# Which way does the source-mode amplitude of a fin move when I change the gate stack?

## Question

I am modelling an InGaAs fin 10 nm wide, with 3 nm of ZrO₂ and a metal gate on each side wall. As model parameters I assume relative permittivities of 14 for the fin and 25 for the insulator. I also assume that the source lies 0.5 V above the potential that the channel has far from the source.

On the centre line, the leading term of the potential that reaches from the source into the channel has the form $c\,e^{-y/\lambda}$. How does the prefactor $c$ respond, in sign and size, if I

1. enlarge the potential step,
2. shrink fin and insulator by the same factor,
3. raise the permittivity of the insulator,
4. thin the insulator alone,
5. narrow the fin alone,
6. change the potential profile that I prescribe across the insulator at the source end?

My guess is that whatever shortens the scale length $\lambda$ also lowers $c$. Is that right? And can $c$ be larger than the step itself?

## Answer

In your model $c$ is 1.30 times the step, and it need not follow $\lambda$. A higher insulator permittivity shortens $\lambda$ and raises $c$. A narrower fin shortens $\lambda$ and lowers $c$. Shrinking both layers together leaves $c$ unchanged, and for a thinner insulator the sign depends on how far you go. All of this follows from one projection integral and its derivatives.

### The model

Let $x$ run across the fin from its centre and $y$ along the channel from the source plane. The body has width $t_s$ and relative permittivity $\varepsilon_s$. Each insulator has thickness $t_i$ and relative permittivity $\varepsilon_i$. The gates are at $x=\pm H$, with $H=t_s/2+t_i$. The results hold under these premises:

- Nothing varies along the height of the fin, and the channel extends to $y\to\infty$, so there is no drain term.
- Each layer is a uniform, isotropic, linear dielectric. There is no fixed or mobile charge in the layers or at their interfaces.
- Both gates are at the same potential, which is taken as zero. The potential $\varphi$ then tends to zero far from the source.
- In the source plane the potential is a step of height $S$, flat in the body and falling linearly to zero in each insulator:

$$\varphi(x,0)=g(x)=\begin{cases}S, & |x|\le t_s/2,\\ S\,(H-|x|)/t_i, & t_s/2\le |x|\le H.\end{cases}$$

A positive $\varphi$ lowers the potential energy of an electron, so $\varphi$ measures how far the source pulls down the barrier. Every number below belongs to this model with your assumed parameters.

### The modes

The potential obeys $\nabla\cdot(\varepsilon\nabla\varphi)=0$. Separation of variables gives

$$\varphi(x,y)=\sum_n c_n\,u_n(x)\,e^{-y/\lambda_n},\qquad (\varepsilon u_n')'=-\frac{\varepsilon\,u_n}{\lambda_n^2},\tag{1}$$

with $u_n(\pm H)=0$ and with $u_n$ and $\varepsilon u_n'$ continuous at the interfaces. This is a Sturm–Liouville problem, so the modes are complete and orthogonal with the weight $\varepsilon(x)$. Since $g$ is even, the odd modes have zero amplitude.

Drop the index and define

$$a=\frac{t_s}{2\lambda},\qquad b=\frac{t_i}{\lambda},\qquad r=\frac{\varepsilon_i}{\varepsilon_s}.$$

For $\sin b\neq0$, the even mode that is continuous, vanishes at the gates and equals 1 at the centre is

$$u(x)=\begin{cases}\cos(x/\lambda), & |x|\le t_s/2,\\[4pt] \dfrac{\cos a}{\sin b}\,\sin\dfrac{H-|x|}{\lambda}, & t_s/2\le|x|\le H.\end{cases}\tag{2}$$

Continuity of $\varepsilon u'$ requires $\varepsilon_s\sin a\sin b=\varepsilon_i\cos a\cos b$, that is,

$$\tan a\,\tan b=r.\tag{3}$$

As $1/\lambda$ grows from zero, the left side rises steadily from zero and diverges when the larger angle reaches $\pi/2$. The first root therefore has both angles between $0$ and $\pi/2$, and its mode is positive everywhere between the gates. Its $\lambda$ is the scale length. Symbols without an index refer to this first mode from here on.

### The amplitude

Orthogonality gives $c=M/N$, where

$$M=\int_{-H}^{H}\varepsilon\,g\,u\,dx,\qquad N=\int_{-H}^{H}\varepsilon\,u^2\,dx.$$

In $M$, replace $\varepsilon u$ by $-\lambda^2(\varepsilon u')'$ and integrate by parts. No boundary term survives, because $g$ vanishes at the gates and both $g$ and $\varepsilon u'$ are continuous. This leaves $M=\lambda^2\int\varepsilon g'u'\,dx$.

The slope $g'$ is zero in the body. In the right-hand insulator it is $-S/t_i$, and $u$ falls there from $\cos a$ to zero. The left-hand insulator contributes equally, so $M=2\lambda^2\varepsilon_iS\cos a/t_i$. The integral $N$ is that of a squared cosine in the body and a squared sine in each insulator. The result is

$$\boxed{\,c=\frac{2\lambda^2\varepsilon_i\,S\cos a\,/\,t_i}{\dfrac{\varepsilon_s}{2}\left[t_s+\lambda\sin 2a\right]+\varepsilon_i\left(\dfrac{\cos a}{\sin b}\right)^2\left[t_i-\dfrac{\lambda}{2}\sin 2b\right]}\,}\tag{4}$$

The derivation holds for any mode of the form (2), so the higher roots of (3) give the higher amplitudes through the same formula.

To read off signs, introduce

$$p=\frac{2a}{\sin 2a},\qquad q=\frac{2b}{\sin 2b}.$$

For the first mode each exceeds 1 and grows with its angle. By (3), the terms with $\sin 2a$ and $\sin 2b$ in the denominator of (4) cancel, leaving $N=\varepsilon_s\lambda a\,(1+q/p)$. The numerator becomes $M=2\varepsilon_s\lambda S\sin a\tan b/b$. The amplitude per unit step, $A=c/S$, is then

$$A=\frac{2\tan b}{b\,(p+q)\cos a},\qquad\text{or}\qquad \frac1A=\frac12\left[\frac{a}{\sin a}\,\frac{b}{\tan b}+\cos a\,\frac{b^2}{\sin^2 b}\right].\tag{5}$$

Thus $A$ is a function of the two angles. These are fixed by (3) and by $b/a=2t_i/t_s$, so $A$ depends on the device through the two ratios $r$ and $t_i/t_s$.

### How the scale length and the amplitude respond

Take the logarithmic differential of (3). Since $d\ln\tan a=p\,d\ln a$, and likewise for $b$,

$$p\,d\ln a+q\,d\ln b=d\ln r.$$

Inserting $d\ln a=d\ln t_s-d\ln\lambda$ and $d\ln b=d\ln t_i-d\ln\lambda$ gives

$$d\ln\lambda=\frac{p\,d\ln t_s+q\,d\ln t_i-d\ln r}{p+q}.\tag{6}$$

The scale length therefore grows with either thickness and falls with $r$. The angles move according to

$$d\ln a=\frac{d\ln r-q\,d\ln(t_i/t_s)}{p+q},\qquad d\ln b=\frac{d\ln r+p\,d\ln(t_i/t_s)}{p+q}.\tag{7}$$

A change of permittivity moves them in the same direction. A change of the thickness ratio moves them in opposite directions.

Next differentiate the first form of (5), treating $a$ and $b$ as independent. With $a\,dp/da=p-p^2\cos2a$, the same relation for $q$, and the identities $a\tan a=p\sin^2a$ and $q\cos b=b/\sin b$, one finds

$$K_a\equiv\frac{\partial\ln A}{\partial\ln a}=\frac{p\left[(q-1)\sin^2a+(p-1)\cos^2a\right]}{p+q},$$

$$K_b\equiv\frac{\partial\ln A}{\partial\ln b}=\frac{(p-2)(q-1)+2\left(b^2/\sin^2b-1\right)}{p+q}.$$

Because $p$ and $q$ exceed 1, $K_a$ is positive. Because $b>\sin b$, $K_b$ is positive whenever $p\ge2$. Under that condition, opening either angle raises the amplitude. Combining this with (7),

$$d\ln A=\frac{K_a+K_b}{p+q}\,d\ln r+\frac{pK_b-qK_a}{p+q}\,d\ln\frac{t_i}{t_s}.\tag{8}$$

To weigh the amplitude against the decay, define the tail $T=c\,e^{-y/\lambda}$, the first mode's potential on the centre line at a fixed depth $y$. Its response is

$$d\ln T=d\ln S+d\ln A+\frac{y}{\lambda}\,d\ln\lambda.\tag{9}$$

### The starting point

Your parameters give $r$ = 1.79. The first root of (3) is $\lambda$ = 4.38 nm, with $a$ = 1.14 and $b$ = 0.685. Equation (4) gives $c$ = 0.649 V, or $A$ = 1.298.

So $c$ does exceed the step. Every mode equals 1 at $x=0$, and the boundary condition there requires the sum of all amplitudes to be $S$. The higher modes must therefore add up to −0.298 times $S$. The next root of (3) has $\lambda_2$ = 1.74 nm and $c_2/S$ = −0.344, which is negative and decays faster than the first mode.

I evaluate the tail at $y$ = 15 nm. There $T$ = 21.1 mV, and the magnitude of the second mode is 0.15% of that.

The response coefficients are $p$ = 3.02, $q$ = 1.40, $K_a$ = 0.464 and $K_b$ = 0.170, so the condition $p\ge2$ is met. Equations (6), (8) and (9) give the following logarithmic derivatives, or exponents:

| Parameter varied | Exponent of $\lambda$ | Exponent of $c$ | Exponent of $T$ |
|---|---|---|---|
| $S$ | 0 | 1 | 1 |
| $\varepsilon_i$ | −0.226 | +0.143 | −0.632 |
| $t_i$ | +0.317 | −0.0308 | +1.05 |
| $t_s$ | +0.683 | +0.0308 | +2.37 |

Raising $\varepsilon_s$ has the exponents of the $\varepsilon_i$ row with the signs reversed, since both act through $r$.

Below, an *estimate* is the power law with these exponents held fixed: multiplying a parameter by $k$ multiplies the response by $k$ raised to the exponent. A *calculated* value comes from solving (3) again and evaluating the amplitude at the new root. Each change starts from your original fin.

### 1. A larger step

**Reasoning.** Lower both gates by 0.1 V with the source held fixed. Since the gates define the zero of potential, $S$ rises by that amount. Equation (3) does not contain $S$, and (4) is linear in it. The scale length stays, while $c$ and $T$ rise in proportion to $S$.

**Calculation.** The step grows by 20%. The amplitude rises by 130 mV, which is more than the change of the step because $A>1$. The tail rises by 4.23 mV.

### 2. Fin and insulator shrunk together

**Reasoning.** Multiply both thicknesses by $k<1$. If $\lambda$ is multiplied by $k$ as well, both angles keep their values and (3) remains satisfied. By (5) the amplitude does not change. The tail is multiplied by $\exp[-(y/\lambda)(1/k-1)]$, with the original $\lambda$ in the exponent, and so it falls.

**Calculation.** For $k$ = 0.8 the fin is 8.0 nm wide and the insulator 2.4 nm thick. The scale length is 3.50 nm, $A$ remains 1.298, and the tail drops to 8.97 mV. This is a first counterexample to your guess.

### 3. A higher insulator permittivity

**Reasoning.** By (6), raising $r$ shortens $\lambda$. At fixed thicknesses both angles then grow. Since $p$ grows with $a$, it stays above 2, and both $K_a$ and $K_b$ stay positive. The amplitude therefore rises for an increase of $\varepsilon_i$ of any size.

The rise has a ceiling. Your fin has $t_i<t_s/2$, so $a$ is the larger angle and tends to $\pi/2$ as $r\to\infty$. Then $\lambda\to t_s/\pi$ and $b\to\pi t_i/t_s$, and the second form of (5) gives

$$A\to\frac4\pi\,\frac{\tan b}{b}.$$

For your thicknesses these limits are 3.18 nm and 1.86.

In the tail, the larger amplitude competes with the faster decay. Equations (6), (8) and (9) give

$$\frac{\partial\ln T}{\partial\ln r}=\frac{K_a+K_b-y/\lambda}{p+q}.$$

For a small increase, the first mode grows at depths below $(K_a+K_b)\lambda$ = 2.77 nm and shrinks beyond that depth. At 15 nm it should fall.

**Calculation.** Raise $\varepsilon_i$ to an assumed value of 30. The estimate for $c$ is +2.65%, and the calculated change is +2.68%, to $A$ = 1.333. The scale length falls to 4.21 nm and the tail to 18.9 mV.

The potential in the source plane has not changed, so the higher modes must offset the larger first amplitude. The second one moves in the required direction, from $c_2/S$ = −0.344 to −0.382.

### 4. A thinner insulator

**Reasoning.** By (6) the scale length falls. By (7), $a$ grows and $b$ shrinks, so the two angles pull the amplitude in opposite directions. In (8) the growth of $a$ carries the weight $qK_a$ = 0.648, and the shrinking of $b$ carries the weight $pK_b$ = 0.512. The first is larger, so a slight thinning raises $c$, by an amount set by the difference of the two weights.

This sign cannot persist down to zero thickness. Put $\delta=\pi/2-a$, so that (3) reads $\tan\delta=\tan b/r$. As $t_i\to0$, the angle $b$ tends to zero and $\delta=b/r+O(b^3)$. In the second form of (5) the terms linear in $\delta$ cancel, leaving $1/A=(\pi/4)\left[1+\delta^2/2-b^2/3+O(b^3)\right]$. Hence

$$A=\frac4\pi\left[1+\left(\frac13-\frac1{2r^2}\right)b^2+O(b^3)\right].\tag{10}$$

The limit $4/\pi$ = 1.273 lies below your starting value, and it is approached from above because your $r^2$ exceeds $3/2$. As the insulator is thinned, $A$ must therefore rise, pass through a maximum where $pK_b=qK_a$, and fall back through its starting value.

That maximum depends on the permittivity contrast. For $r=1$, equation (3) gives $a+b=\pi/2$, and (5) reduces to $A=(4/\pi)\sin b/b$ with $b=\pi t_i/(t_s+2t_i)$. In that case thinning raises $A$ all the way to $4/\pi$.

**Calculation.** For your permittivities the maximum lies at $t_i$ = 2.37 nm, where $A$ = 1.303.

At $t_i$ = 2.4 nm the estimate for $c$ is +0.69% and the calculated change is +0.32%. The sign is as predicted, and the size is smaller because the curve flattens towards its maximum. The scale length is 4.11 nm and the tail is 16.9 mV.

At $t_i$ = 1 nm, beyond the maximum, the calculated change is -0.92%. The fixed exponent would give +3.44%, so it misses the reversal that follows from (10). The scale length has fallen further, to 3.55 nm, and the tail to 9.36 mV.

### 5. A narrower fin

**Reasoning.** Narrowing the fin raises $t_i/t_s$, so it acts on $A$ like a thicker insulator. It moves the device away from the maximum just found, and $c$ should fall. The scale length falls too. Since $a>b$, we have $p>q$, so by (6) a small fractional cut in $t_s$ shortens $\lambda$ more than the same fractional cut in $t_i$. Here both terms in (9) lower the tail.

**Calculation.** At $t_s$ = 8 nm the estimate for $c$ is -0.68% and the calculated change is -1.17%, to $A$ = 1.283. The scale length is 3.79 nm and the tail is 12.3 mV. For this change your guess holds.

The plot below shows $A$ against $\lambda$, from (3) and (5), as $\varepsilon_i$, $t_i$ or $t_s$ is varied with the other parameters held at your values, so that the curves cross at your fin, $\lambda$ = 4.38 nm and $A$ = 1.30. Towards shorter $\lambda$, a higher permittivity raises $A$ steeply (the left edge takes $\varepsilon_i$ = 113), a thinner insulator takes it over a shallow maximum, and a narrower fin lowers it. Shrinking both layers together follows the horizontal line, so the same shortening of $\lambda$ can go with a larger, a smaller or an unchanged amplitude.

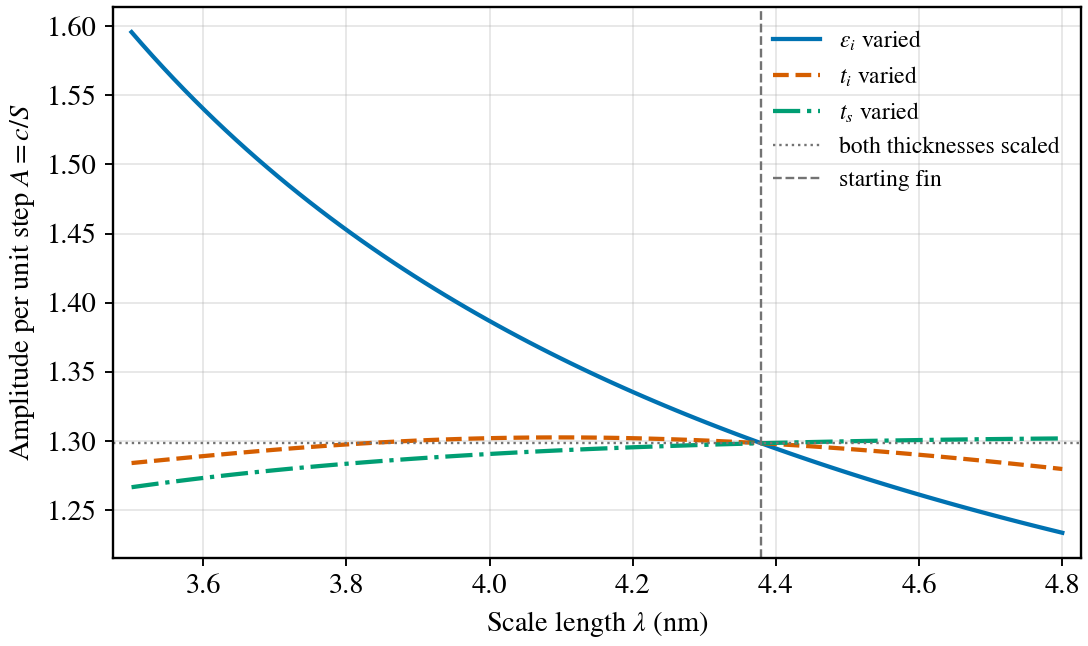

### 6. A different profile across the insulator

**Reasoning.** The modes, $\lambda$ and $N$ do not depend on $g$, so the profile acts through $M$. The first mode is positive between the gates. Raising $g$ anywhere therefore raises $c$, and lowering $g$ lowers it. Among even profiles that equal $S$ in the body and stay between $0$ and $S$ in the insulators, the extremes are $g=0$ and $g=S$ throughout the insulators. These two have jumps, and their expansions converge in the mean-square sense.

**Calculation.** With $g=0$ in the insulators, the body alone contributes, and $M=2\varepsilon_s\lambda S\sin a$. With $g=S$ up to the gates, integrating the mode equation in (1) gives $M=2\varepsilon_i\lambda S\cos a/\sin b$. Divide each by the value for the linear profile and use (3). The amplitude $\tilde c$ for any profile of this class obeys

$$\frac{b}{\tan b}\le\frac{\tilde c}{c}\le\frac{b}{\sin b}.\tag{11}$$

For your fin the bounds are 0.838 and 1.08, so $\tilde c/S$ lies between 1.09 and 1.41. The amplitude thus exceeds the step for every such profile. Both bounds in (11) tend to 1 as $b\to0$, so the choice of profile stops mattering in the limit of a thin insulator.

### All changes side by side

The entries are percentage changes from the starting fin, with the tail taken at 15 nm.

| Change | $c$, estimate | $c$, calculated | $\lambda$, estimate | $\lambda$, calculated | $T$, calculated |
|---|---|---|---|---|---|
| $S$ up by 0.1 V | +20.0 | +20.0 | 0 | 0 | +20.0 |
| Both thicknesses times 0.8 | 0 | 0 | -20.0 | -20.0 | -57.5 |
| $\varepsilon_i$ to 30 | +2.65 | +2.68 | -4.0 | -3.9 | -10.5 |
| $t_i$ to 2.4 nm | +0.69 | +0.32 | -6.8 | -6.1 | -19.8 |
| $t_i$ to 1 nm | +3.44 | -0.92 | -29.4 | -19.0 | -55.7 |
| $t_s$ to 8 nm | -0.68 | -1.17 | -14.1 | -13.4 | -41.9 |
| $g=S$ in the insulators | positive | +8.3 | 0 | 0 | +8.3 |
| $g=0$ in the insulators | negative | -16.2 | 0 | 0 | -16.2 |

Either extreme profile moves $c$ by more than any of the listed changes of thickness or permittivity does.

For a finite change at fixed $S$, with primes marking the new values, the tail obeys

$$\ln\frac{T'}{T}=\ln\frac{A'}{A}-y\left(\frac1{\lambda'}-\frac1\lambda\right).$$

In every row that changes a thickness or the permittivity, the second term is the larger in magnitude at 15 nm. In those rows the shorter scale length lowers the tail at that depth whether the amplitude rises, falls or stays the same.